\section*{Minimal coupling, gauge covariance and the operator Lorentz force}

\subsection*{Statement}

SI units are used, and $e>0$ is the elementary charge. A particle has charge $q$; for the electron $q=-e$. The matrices $\alpha_i$ and $\beta$ are the Hermitian Dirac matrices, $\mathbf p=-i\hbar\nabla$, $\mathbf E=-\nabla\phi-\partial_t\mathbf A$ and $\mathbf B=\nabla\times\mathbf A$. The potentials and the real gauge function $\chi(\mathbf r,t)$ are smooth in the region considered. With $\boldsymbol\pi=\mathbf p-q\mathbf A$ the minimally coupled Hamiltonian is
\begin{equation}
H=c\,\boldsymbol\alpha\cdot\boldsymbol\pi+\beta mc^2+q\phi .
\label{eq:H}
\end{equation}

\textbf{Gauge covariance.} The equation $i\hbar\,\partial_t\psi=H\psi$ keeps its form under
\begin{equation}
\mathbf A'=\mathbf A+\nabla\chi,\qquad
\phi'=\phi-\partial_t\chi,\qquad
\psi'=e^{iq\chi/\hbar}\psi .
\label{eq:gauge}
\end{equation}

\textbf{Equations of motion.} With $dF/dt\equiv(i/\hbar)[H,F]+\partial F/\partial t$,
\begin{equation}
\frac{d\mathbf r}{dt}=c\,\boldsymbol\alpha,\qquad
\frac{d\boldsymbol\pi}{dt}=q\left(\mathbf E+c\,\boldsymbol\alpha\times\mathbf B\right).
\label{eq:lorentz}
\end{equation}

\textbf{London factor.} Let $\mathbf B$ be uniform and static, $O$ the gauge origin, $K$ the centre of an orbital and $\mathbf d=\mathbf R_K-\mathbf R_O$. The electron orbital on $K$ carries the factor
\begin{equation}
e^{-ie\chi/\hbar},\qquad \chi=\tfrac12(\mathbf B\times\mathbf d)\cdot\mathbf r .
\label{eq:london}
\end{equation}
The opposite sign in the exponent doubles the term $\tfrac12\mathbf B\times\mathbf d$ that is left in the effective vector potential of an orbital without any factor. In the model of HI below it adds 540 ppm to the isotropic proton shielding when the gauge origin is at the proton.

\subsection*{Model of HI and its shielding formula}

The proton $P$ and the iodine nucleus $K$ are a distance $D$ apart, with $\mathbf D=\mathbf R_K-\mathbf R_P$ and an assumed $D=$ 0.16 nm. An assumed number $N=$ 46 of electrons fills closed shells on $K$, whose total density $n$ is spherical about $K$ and vanishes beyond a radius smaller than $D$. The other electrons are left out. The orbitals are frozen: the field enters them through a common phase $\theta$ and through magnetic balance of the lower components,
\begin{equation}
\Psi_j=\begin{pmatrix} f_j\\[2pt] \dfrac{\boldsymbol\sigma\cdot\boldsymbol\pi}{2mc}f_j\end{pmatrix},
\qquad f_j=e^{i\theta}u_j,\qquad \boldsymbol\pi=\mathbf p+e(\mathbf A_O+\mathbf A_\mu).
\label{eq:trial}
\end{equation}
Here the $u_j$ are orthonormal and independent of the field, and
\begin{equation}
\mathbf A_O=\tfrac12\mathbf B\times(\mathbf r-\mathbf R_O),\qquad
\mathbf A_\mu=\frac{\mu_0}{4\pi}\frac{\boldsymbol\mu\times\boldsymbol\rho}{\rho^3},\qquad
\boldsymbol\rho=\mathbf r-\mathbf R_P .
\end{equation}

Let $V$ be the electrostatic potential energy of the nuclei. In the Dirac representation, the one-electron energy above $mc^2$ contains $\langle(\boldsymbol\sigma\cdot\boldsymbol\pi)^2\rangle/m$ from the off-diagonal blocks and $-\langle(\boldsymbol\sigma\cdot\boldsymbol\pi)^2\rangle/2m$ from the lower block. At leading order in $1/c$, with the potentials held fixed, the sum is
\begin{equation}
\langle f_j|V|f_j\rangle+\frac{1}{2m}\langle f_j|(\boldsymbol\sigma\cdot\boldsymbol\pi)^2|f_j\rangle .
\label{eq:energy}
\end{equation}
The electron repulsion at this order contains products $f_i^\dagger f_j$, from which the common phase cancels.

Moving the phase to the left gives $(\mathbf p+e\mathbf A_O)e^{i\theta}u=e^{i\theta}(\mathbf p+e\mathbf A_{\rm eff})u$ with
\begin{equation}
\mathbf A_{\rm eff}=\mathbf A_O+\frac{\hbar}{e}\nabla\theta\equiv\mathbf B\times\mathbf a(\mathbf r).
\label{eq:aeff}
\end{equation}
Since $(\boldsymbol\sigma\cdot\boldsymbol\pi)^2=\boldsymbol\pi^2+e\hbar\,\boldsymbol\sigma\cdot(\nabla\times\mathbf A)$ for the electron, the energy term bilinear in $\mathbf B$ and $\boldsymbol\mu$ is $(e^2/m)\int n\,\mathbf A_{\rm eff}\cdot\mathbf A_\mu\,d^3r$. The shielding tensor is defined by writing this term as $\sum_{ij}\mu_i\sigma_{ij}B_j$. One third of its trace is
\begin{equation}
\sigma=\frac23\,\ell\int n\,\frac{\mathbf a\cdot\boldsymbol\rho}{\rho^3}\,d^3r,
\qquad \ell=\frac{\mu_0e^2}{4\pi m},
\label{eq:sigma}
\end{equation}
because $(\mathbf B\times\mathbf a)\cdot(\boldsymbol\mu\times\boldsymbol\rho)=(\mathbf B\cdot\boldsymbol\mu)(\mathbf a\cdot\boldsymbol\rho)-(\mathbf B\cdot\boldsymbol\rho)(\mathbf a\cdot\boldsymbol\mu)$.

Put $\mathbf s=\mathbf r-\mathbf R_K$, so that $\boldsymbol\rho=\mathbf s+\mathbf D$. Inside a sphere $s<D$ about $K$ the field $\boldsymbol\rho/\rho^3=-\nabla(1/\rho)$ has harmonic Cartesian components and zero divergence. The mean-value theorem and the vanishing flux through the sphere give the averages
\begin{equation}
\left\langle\frac{\boldsymbol\rho}{\rho^3}\right\rangle_s=\frac{\mathbf D}{D^3},\qquad
\left\langle\frac{\mathbf s\cdot\boldsymbol\rho}{\rho^3}\right\rangle_s=0 .
\label{eq:shell}
\end{equation}

\subsection*{Incorrect derivation}

\textbf{This derivation is wrong, and so is its result.}

For the electron the Hamiltonian reads
\begin{equation}
H=c\,\boldsymbol\alpha\cdot(\mathbf p+e\mathbf A)+\beta mc^2-e\phi .
\label{eq:w1}
\end{equation}
A change of gauge multiplies the wave function by a phase containing the charge, so
\begin{equation}
\psi'=e^{+ie\chi/\hbar}\psi .
\label{eq:w2}
\end{equation}
The potential centred on the orbital is $\mathbf A_K=\tfrac12\mathbf B\times\mathbf s$, and $\mathbf A_O=\mathbf A_K+\nabla\chi$ with $\chi=\tfrac12(\mathbf B\times\mathbf d)\cdot\mathbf r$. The London phase is therefore $\theta=+e\chi/\hbar$. Equation \eqref{eq:aeff} then gives
\begin{equation}
\mathbf A_{\rm eff}=\mathbf A_O+\nabla\chi=\mathbf A_K+\mathbf B\times\mathbf d,
\qquad \mathbf a=\tfrac12\mathbf s+\mathbf d .
\label{eq:w3}
\end{equation}
With \eqref{eq:sigma} and \eqref{eq:shell} the shielding becomes
\begin{equation}
\sigma_{\rm wrong}=\frac23\,N\ell\,\frac{\mathbf d\cdot\mathbf D}{D^3}.
\label{eq:w4}
\end{equation}
For a gauge origin at the proton, $\mathbf d=\mathbf D$, and the result is $\sigma_{\rm wrong}=$ 540 ppm.

\subsection*{Symptom}

Equation \eqref{eq:w4} contains $\mathbf R_O$ through $\mathbf d$. With the origin at the proton it gives 540 ppm; with the origin at the iodine nucleus, $\mathbf d=0$ and it gives zero. The two choices differ by a gradient and describe the same magnetic field, so a London factor that transfers the orbital correctly between these gauges must give the same shielding for both.

Equation \eqref{eq:w3} shows the cause in the operator. The factor should turn $\mathbf A_O$ into $\mathbf A_K$, but the term $\mathbf B\times\mathbf d$ remains. This term is uniform and static, so it has no curl and no time derivative. It leaves $\mathbf E$ and $\mathbf B$ in the force law unchanged, and a check of those fields does not reveal it.

\subsection*{Faulty line}

The fault is in \eqref{eq:w2}. The Hamiltonian \eqref{eq:w1} was obtained with $q=-e$, whereas the phase was obtained with $q=+e$. One substitution must serve both:
\begin{equation}
q=-e:\qquad \mathbf p-q\mathbf A=\mathbf p+e\mathbf A,\qquad
e^{iq\chi/\hbar}=e^{-ie\chi/\hbar}.
\label{eq:both}
\end{equation}
Putting $q=+e$ in both places would restore gauge covariance, but by \eqref{eq:lorentz} it would give the force $+e(\mathbf E+c\,\boldsymbol\alpha\times\mathbf B)$, that of a positive particle. The gauge test detects the mixed signs, and the sign of the force detects the consistent replacement of $-e$ by $+e$.

\subsection*{Mended derivation}

\textbf{Covariance.} Let $U=e^{iq\chi/\hbar}$. The product rule gives $\mathbf pU=U(\mathbf p+q\nabla\chi)$, hence
\begin{equation}
(\mathbf p-q\mathbf A-q\nabla\chi)\,U\psi=U(\mathbf p-q\mathbf A)\psi .
\label{eq:cov1}
\end{equation}
The phase $U$ commutes with $\boldsymbol\alpha$ and $\beta$, so
\begin{equation}
H'U\psi=U\left(H-q\,\partial_t\chi\right)\psi .
\end{equation}
The time derivative yields the same extra term,
\begin{equation}
i\hbar\,\partial_t(U\psi)=U\left(i\hbar\,\partial_t-q\,\partial_t\chi\right)\psi .
\end{equation}
Subtraction gives $(i\hbar\partial_t-H')\psi'=U(i\hbar\partial_t-H)\psi$. One side vanishes when the other does, which proves covariance.

\textbf{Velocity.} From $[p_j,r_i]=-i\hbar\delta_{ij}$ it follows that $[H,r_i]=-i\hbar c\,\alpha_i$. Multiplication by $i/\hbar$ gives $dr_i/dt=c\,\alpha_i$.

\textbf{Force.} The components of $\boldsymbol\pi$ obey
\begin{equation}
[\pi_i,\pi_j]=i\hbar q\,\varepsilon_{ijk}B_k,\qquad [\phi,\pi_i]=i\hbar\,\partial_i\phi ,
\end{equation}
with summation over repeated indices. Therefore
\begin{align}
\frac{d\pi_i}{dt}
&=\frac{i}{\hbar}c\,\alpha_j[\pi_j,\pi_i]+\frac{i}{\hbar}q[\phi,\pi_i]-q\,\partial_tA_i\nonumber\\
&=qc\,\varepsilon_{ijk}\alpha_jB_k-q\,\partial_i\phi-q\,\partial_tA_i ,
\end{align}
which is the second part of \eqref{eq:lorentz}. For the electron the force operator is $-e(\mathbf E+c\,\boldsymbol\alpha\times\mathbf B)$.

\textbf{London factor.} The passage from $\mathbf A_K$ to $\mathbf A_O=\mathbf A_K+\nabla\chi$ multiplies the electron's wave function by $e^{-ie\chi/\hbar}$, as stated in \eqref{eq:london}. With $\theta=-e\chi/\hbar$ equation \eqref{eq:aeff} becomes
\begin{equation}
\mathbf A_{\rm eff}=\mathbf A_O-\nabla\chi=\mathbf A_K,\qquad \mathbf a=\tfrac12\mathbf s .
\end{equation}
The gauge origin has dropped out. The second average in \eqref{eq:shell} then gives
\begin{equation}
\sigma_{\rm right}=0
\end{equation}
for the isotropic frozen contribution of the iodine-centred shells to the proton shielding.

\subsection*{Size of the error in the model of HI}

The three possible treatments follow from one formula. Let $\theta=\lambda e\chi/\hbar$, with $\lambda=-1$ for the right factor, $\lambda=0$ for no factor and $\lambda=+1$ for the slip. Then $\mathbf a=\tfrac12[\mathbf s+(1+\lambda)\mathbf d]$ and
\begin{equation}
\sigma(\lambda)=\frac{1+\lambda}{3}\,N\ell\,\frac{\mathbf d\cdot\mathbf D}{D^3}.
\label{eq:lambda}
\end{equation}
The length is $\ell=$ 2.82 fm. With the assumed $D$ and $N$ the isotropic frozen contributions, in ppm, are:

\begin{center}
\begin{tabular}{lccc}
\hline
Gauge origin & $\lambda=-1$ (right) & $\lambda=0$ (no factor) & $\lambda=+1$ (slip)\\
\hline
Proton & 0 & 270 & 540\\
Bond midpoint & 0 & 135 & 270\\
Iodine nucleus & 0 & 0 & 0\\
\hline
\end{tabular}
\end{center}

Since the right value is zero, each entry in the last column is the whole error of the slip. With the origin at the proton it amounts to 11.7 ppm per electron. These values belong to the frozen-orbital model at leading order in $1/c$.

The right London factor, no factor and the slip are compared in the plot of $\sigma(\lambda)$ as the gauge origin moves from the proton along the bond axis and past the iodine nucleus, with $D=$ 0.16 nm and $N=$ 46 held fixed. The right factor gives zero for every origin. The other two lines change with the origin and pass through zero at the iodine nucleus, where they change sign, and the slip has twice the slope of the line without a factor.

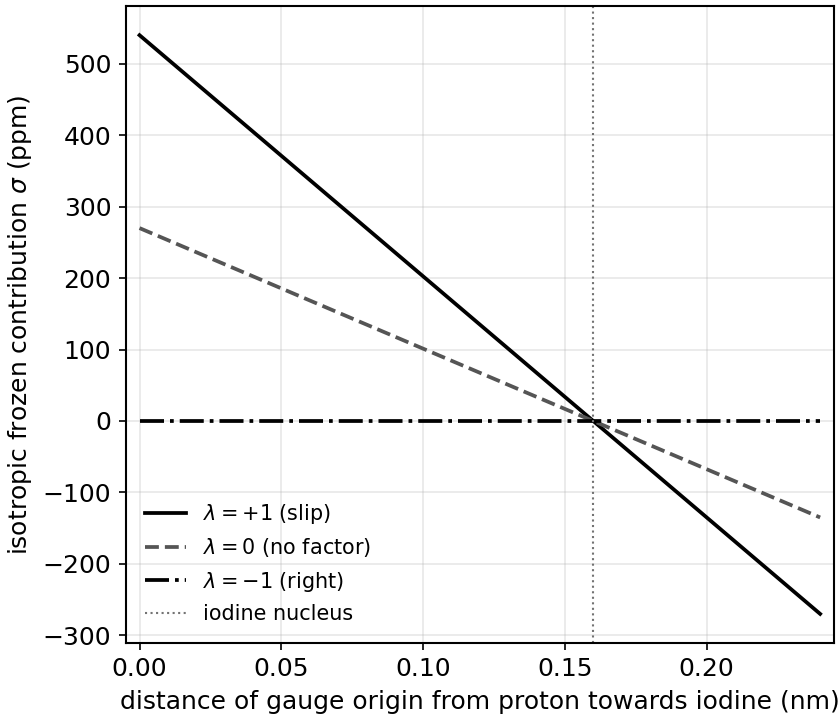

